\section{Planar fan-out limit of a dense quantum-dot block}

The number of gates in a square block of dots grows with its area, while the room for wires at its edge grows with its perimeter. Comparing the two counts gives an upper limit on the number of dots along one side. The problems below derive this limit, extend it to sensor wires and rectangular blocks, find what a larger block has to change, and end with a silicon array.

\subsection*{Premises and notation}

\begin{itemize}
\item The block has $n\times n$ dots on a square lattice of pitch $a$. Each dot owns a square cell of side $a$, so the footprint of the block is a square of side $na$.
\item Each dot has $k$ gates, and each gate has a wire of its own. A wire starts at a contact, taken as a point in the cell of its dot, cell edges included.
\item The wires run in $M$ routing layers above the gates and leave the footprint sideways. A wire may change layers on its way.
\item The wire pitch $w$ is the smallest permitted distance between the centre lines of two different wires in the same layer. A wire is represented by its centre line. The perimeter of the footprint is at least $w$.
\end{itemize}

The symbol $\lfloor x\rfloor$ means the largest whole number that does not exceed $x$.

\subsection*{Problem 1. Wires through a closed boundary}

A closed boundary of length $P\ge w$ surrounds a set of contacts. Show how many wires can leave through it in one layer and in $M$ layers. For a square boundary, find where the wires must cross if one layer is to be filled completely.

\textbf{Solution.} A wire that leads from a contact inside the boundary, or on it, to a place outside has at least one point on the boundary. Choose one such point for each wire, and let $N$ of the chosen points lie in a given layer.

For $N\ge 2$ these points divide the boundary into $N$ arcs of lengths $s_1,\dots,s_N$. The two ends of an arc belong to different wires, so their straight-line distance is at least $w$. An arc is at least as long as the straight line between its ends, hence $s_i\ge w$. Adding all arcs gives
\begin{equation}
P=\sum_{i=1}^{N}s_i\ge Nw .
\end{equation}
For $N=0$ or $N=1$ the inequality $Nw\le P$ follows from $P\ge w$. Since $N$ is a whole number, one layer passes at most $\lfloor P/w\rfloor$ wires. The same argument applies to each layer, so the total number obeys
\begin{equation}
N_{\mathrm{tot}}\le M\left\lfloor \frac{P}{w}\right\rfloor\le\frac{MP}{w}.
\label{eq:capacity}
\end{equation}

A layer is filled completely when $N=P/w$. For $N\ge2$ every arc then has length $w$, and the distance between its ends is also $w$. Such an arc is straight, so no corner of the square lies in its interior. Each corner must therefore carry a wire. If two neighbouring wires instead crossed at a distance $w/2$ on either side of a corner, the arc between them would still measure $w$, but their straight-line distance would be $w/\sqrt2$, which violates the pitch.

\subsection*{Problem 2. The square block}

Use the capacity of the boundary to find the largest $n$ that the premises permit. State whether the resulting condition is necessary or sufficient.

\textbf{Solution.} There are $n^2$ dots with $k$ wires each. The demand is
\begin{equation}
N_{\mathrm{wires}}=kn^2 .
\end{equation}
The same number follows from the contact density $k/a^2$ multiplied by the area $(na)^2$. The boundary of the footprint has length $P=4na$. Equation \eqref{eq:capacity} then requires
\begin{equation}
kn^2\le M\left\lfloor\frac{4na}{w}\right\rfloor\le\frac{4naM}{w}.
\label{eq:balance}
\end{equation}
Dividing the outer inequality by the positive number $kn$ gives
\begin{equation}
n\le n_*,\qquad n_*=\frac{4aM}{kw}.
\label{eq:limit}
\end{equation}
Because $n$ is a whole number, the largest value that passes this test is $\lfloor n_*\rfloor$.

The condition is necessary: a block with $n>n_*$ has more wires than its boundary can pass, whatever paths the wires take inside. The derivation does not construct those paths, so it does not prove that a block with $n\le n_*$ can be wired. That takes an explicit layout, which Problem 6 supplies for the silicon array.

For one layer the first inequality in \eqref{eq:balance} adds nothing to \eqref{eq:limit}, since a whole number $kn^2$ that does not exceed $4na/w$ does not exceed its rounded-down value either. For several layers the rounding takes place in each layer, and the first inequality has to be checked as well.

The limit contains two lengths and two whole numbers. Scaling $a$ and $w$ by the same factor leaves $n_*$ unchanged, so shrinking dots and wires together does not permit a larger block.

\subsection*{Problem 3. Spare slots and sensor wires}

Charge sensors inside the footprint need $r$ further wires, which obey the same rules. Ignore the rounding within each layer. Find the size at which the boundary has most room to spare, and the range of $n$ that the count permits.

\textbf{Solution.} The number of spare slots is capacity minus demand,
\begin{equation}
S(n)=\frac{4naM}{w}-kn^2=kn\,(n_*-n).
\label{eq:spare}
\end{equation}
Treat $n$ as continuous. The derivative $k(n_*-2n)$ vanishes at $n=n_*/2$, and the second derivative $-2k$ is negative, so this is the maximum:
\begin{equation}
S_{\max}=\frac{kn_*^2}{4}.
\label{eq:smax}
\end{equation}
The sensor wires fit the count if $S(n)\ge r$, that is, if $n^2-n_*n+r/k\le0$. This quadratic is not positive between its two roots,
\begin{equation}
n_\pm=\frac{n_*}{2}\left(1\pm\sqrt{1-\frac{4r}{kn_*^2}}\right),
\label{eq:sensor}
\end{equation}
which are real for $r\le S_{\max}$. The permitted sizes are the whole numbers with $n_-\le n\le n_+$. Above $n_+$ the dots demand too many wires. Below $n_-$ the perimeter leaves too few slots for the sensor wires once the dots are wired. For $r=0$ the upper root returns $n_*$.

\subsection*{Problem 4. Rectangular blocks and inner bottlenecks}

Replace the square by $p$ columns and $q$ rows at the same pitch. Derive the condition on $p$ and $q$. Then decide whether a rectangular part of a square block can violate its own count although the whole block passes. Ignore the rounding within each layer.

\textbf{Solution.} The demand is $kpq$ and the boundary has length $2(p+q)a$. The capacity condition reads
\begin{equation}
kpq\le\frac{2(p+q)aM}{w}.
\end{equation}
Insert $aM/w=kn_*/4$ and divide by $k(p+q)/2$:
\begin{equation}
\frac{2pq}{p+q}\le n_* .
\label{eq:harmonic}
\end{equation}
The left side is the harmonic mean of $p$ and $q$. For $p=q=n$ it equals $n$, and \eqref{eq:limit} returns.

Now hold $q$ fixed. Since $p/(p+q)<1$, the harmonic mean is less than $2q$. If $q\le n_*/2$, condition \eqref{eq:harmonic} therefore holds for every $p$: the count puts no limit on the length of such a strip. If $q>n_*/2$, solving for $p$ gives
\begin{equation}
p\le\frac{qn_*}{2q-n_*}.
\label{eq:strip}
\end{equation}
The ratio of demand to capacity is $2pq/[(p+q)n_*]$, and it tends to $2q/n_*$ as $p$ grows. This ratio separates the two cases.

For the second question take a part with $p,q\le n\le n_*$. Twice the smaller of $p$ and $q$ does not exceed $p+q$, so their harmonic mean does not exceed the larger one, and hence not $n_*$. Every rectangular part made of whole cells passes its own count. Among these rectangles, the outer boundary of the square gives the strictest condition.

\subsection*{Problem 5. What a larger square block has to change}

A square array is to have $n>n_*$ dots along each side. Find what is required of (a) the routing layers or the wire pitch, (b) vertical connections, (c) a sparse arrangement, and (d) shared lines for $k=2$.

\textbf{Solution.} By \eqref{eq:limit}, the array cannot satisfy all premises with the present values of $a$, $w$, $k$ and $M$. Each part below changes one premise or value, except that (d) also fixes the number of layers. Parts (a) to (c) give necessary conditions; part (d) gives a layout.

\textit{(a) Layers and pitch.} Solving \eqref{eq:limit} for the wiring gives
\begin{equation}
\frac{M}{w}\ge\frac{kn}{4a}.
\label{eq:layers}
\end{equation}
At fixed $w$, $a$ and $k$, this lower bound on $M$ grows in proportion to $n$.

\textit{(b) Vertical connections.} Let a fraction $f$ of the gates be connected straight upwards, through the top of the wiring stack. The remaining $(1-f)kn^2$ wires leave sideways and must satisfy $(1-f)kn^2\le4naM/w$, hence
\begin{equation}
f\ge1-\frac{n_*}{n}.
\label{eq:vertical}
\end{equation}
The required fraction tends to one as $n$ grows.

\textit{(c) Sparse arrangement.} Spread the $n^2$ dots over a square footprint of side $L$, evenly or in separate small blocks. The boundary has length $4L$, and \eqref{eq:capacity} requires $kn^2\le4LM/w$. The mean pitch $\bar a=L/n$ obeys
\begin{equation}
\bar a\ge\frac{knw}{4M}=a\,\frac{n}{n_*}.
\label{eq:sparse}
\end{equation}
The area per dot grows at least by the factor $(n/n_*)^2$ over that of the dense block. The positions of the dots inside the footprint did not enter, so grouping them into small blocks does not relax this condition.

\textit{(d) Shared lines.} Let one gate of each dot be joined to a line common to its row, and the other to a line common to its column. Use two layers. Measured from the lower left corner of each cell, the row line runs in the lower layer at height $a/4$, and the column line runs in the upper layer at horizontal position $a/2$. The connection from a column line down to its gate passes the lower layer at height $3a/4$. Its distance from the row lines below and above is $a/2$, and neighbouring column lines are $a$ apart. The pitch rule is met for
\begin{equation}
w\le\frac a2 ,
\label{eq:shared}
\end{equation}
whatever the value of $n$. The array then has $2n$ lines for $2n^2$ gates. In return, all gates on one line share one voltage, so the premise of individual wiring is given up.

\subsection*{Problem 6. Silicon dots with one routing layer}

Silicon dots have a pitch of $a=100$~nm. Each has $k=2$ individually wired gates: a plunger gate and a barrier gate. There is $M=1$ routing layer with a wire pitch of $w=50$~nm. Find the largest square block and show that it can be wired. Then find the largest square block with $r=6$ additional sensor wires that passes the count, and the longest block with $q=3$ rows that does so.

\textbf{Solution.} Equation \eqref{eq:limit} gives
\begin{equation}
n_*=\frac{4\times 100\ \mathrm{nm}\times 1}{2\times 50\ \mathrm{nm}}=4.
\end{equation}
The counts around this size are:

\begin{center}
\begin{tabular}{ccc}
$n$ & wires $kn^2$ & slots $4naM/w$\\
\hline
3 & 18 & 24\\
4 & 32 & 32\\
5 & 50 & 40
\end{tabular}
\end{center}

The block with $n=n_*$ fills every slot, so it needs a layout that also places a wire at each corner. Put a grid of spacing $w$ over the footprint, with points $(i,j)$ and $i,j=0,\dots,8$. Each cell is two grid steps wide. Let every wire run along grid lines. If two wires share no grid point, their coordinates differ by at least one full step in one direction wherever they come closest, so they are at least $w$ apart.

Construct one quarter of the wiring first:
\begin{itemize}
\item Six contacts sit at $(0,0),(1,0),\dots,(5,0)$. They are the contacts of the first three dots in the bottom row, two for each dot. Their wires leave straight down.
\item The inner dot whose cell spans $4\le i\le6$ and $2\le j\le4$ has contacts at $(6,2)$ and $(6,3)$. The first wire runs straight down through $(6,0)$. The second runs to $(7,3)$ and then straight down through $(7,0)$.
\end{itemize}
These eight wires share no grid point. The other three quarters follow by repeating the rotation $(i,j)\to(8-j,i)$. The rotated contacts belong to the remaining dots. Inside the boundary, the first quarter uses the points $(6,1),(6,2),(6,3),(7,1),(7,2),(7,3)$, and its rotated copies use other points. On the boundary and outside it, the four quarters are also disjoint. All 32 wires are therefore routed, and the limit of 4 dots per side, or 16 dots in all, is attained.

For the sensor wires, \eqref{eq:smax} gives at most 8 spare slots, reached at $n=2$. With $r=6$, equation \eqref{eq:sensor} gives $n_+=3$. The sensors cost one dot along each side.

The gate wires overtake the slots at $n_*=4$, while the gate and sensor wires together fit only between $n_-=1$ and $n_+=3$. The counts are plotted against $n$, treated as continuous, for $a=100$~nm, $w=50$~nm, $k=2$, $M=1$ and $r=6$.

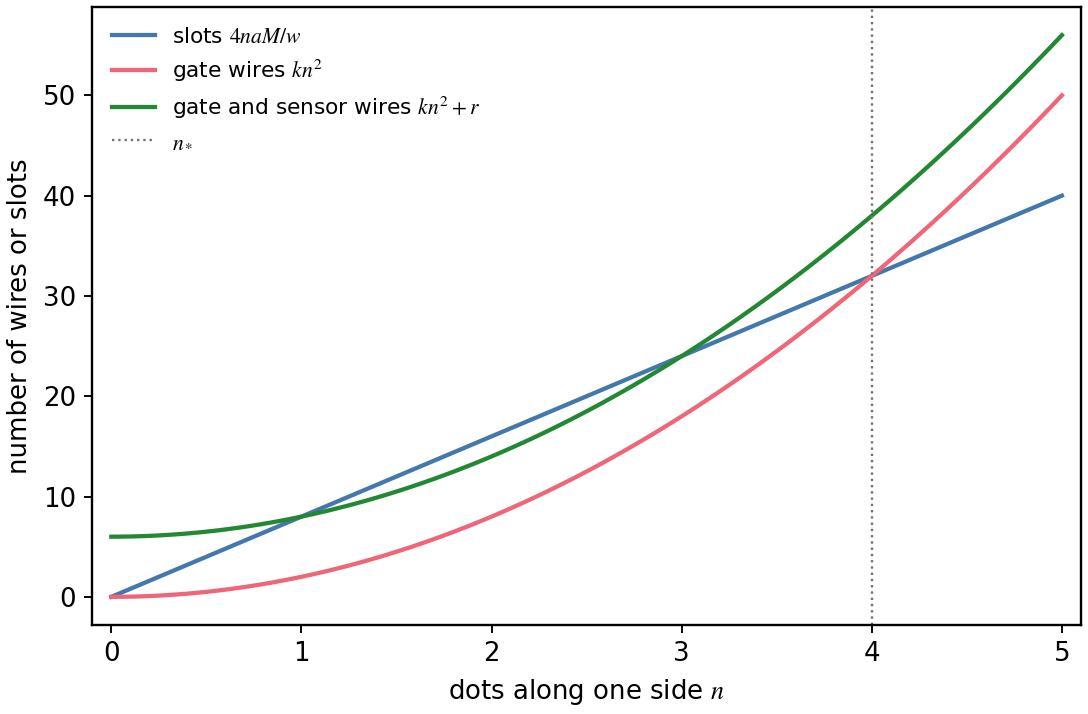

For $q=3$ rows, \eqref{eq:strip} permits at most $p=6$ columns. With two rows, $q=n_*/2$ and the count permits any length. This strip can also be wired: each dot places its two contacts on the outer edge of its cell, one at the left end and one at the middle, and the wires leave perpendicular to the strip at spacing $w$.

\subsection*{Problem 7. Enlarging the silicon array}

The same dots are to form a square array with $n=10$ dots along each side. Evaluate the four changes of Problem 5, starting each time from the values of Problem 6.

\textbf{Solution.} The array has 200 gates, and the boundary of the dense block offers 80 slots. The size exceeds the limit by the factor $n/n_*=2.5$.

\begin{itemize}
\item \textit{More layers.} Equation \eqref{eq:layers} gives $M\ge2.5$, so the boundary count requires 3 layers. These offer 240 slots, since $4na/w$ is a whole number here and nothing is lost by rounding.
\item \textit{Vertical connections.} Equation \eqref{eq:vertical} gives $f\ge0.60$. At least 120 gates must be connected through the top of the stack.
\item \textit{Sparse arrangement.} Equation \eqref{eq:sparse} gives a mean pitch of at least 250~nm. The area per dot grows at least by the factor 6.25.
\item \textit{Shared lines.} The wire pitch satisfies \eqref{eq:shared} with equality. Two layers with 20 row and column lines reach all gates, without an independent voltage for each gate.
\end{itemize}

For this silicon geometry, a dense square block with individual planar wiring in one layer ends at $4\times4$ dots. With two gates per dot, a larger square array needs shared lines, vertical connections, a sparser arrangement, or a higher wiring density $M/w$.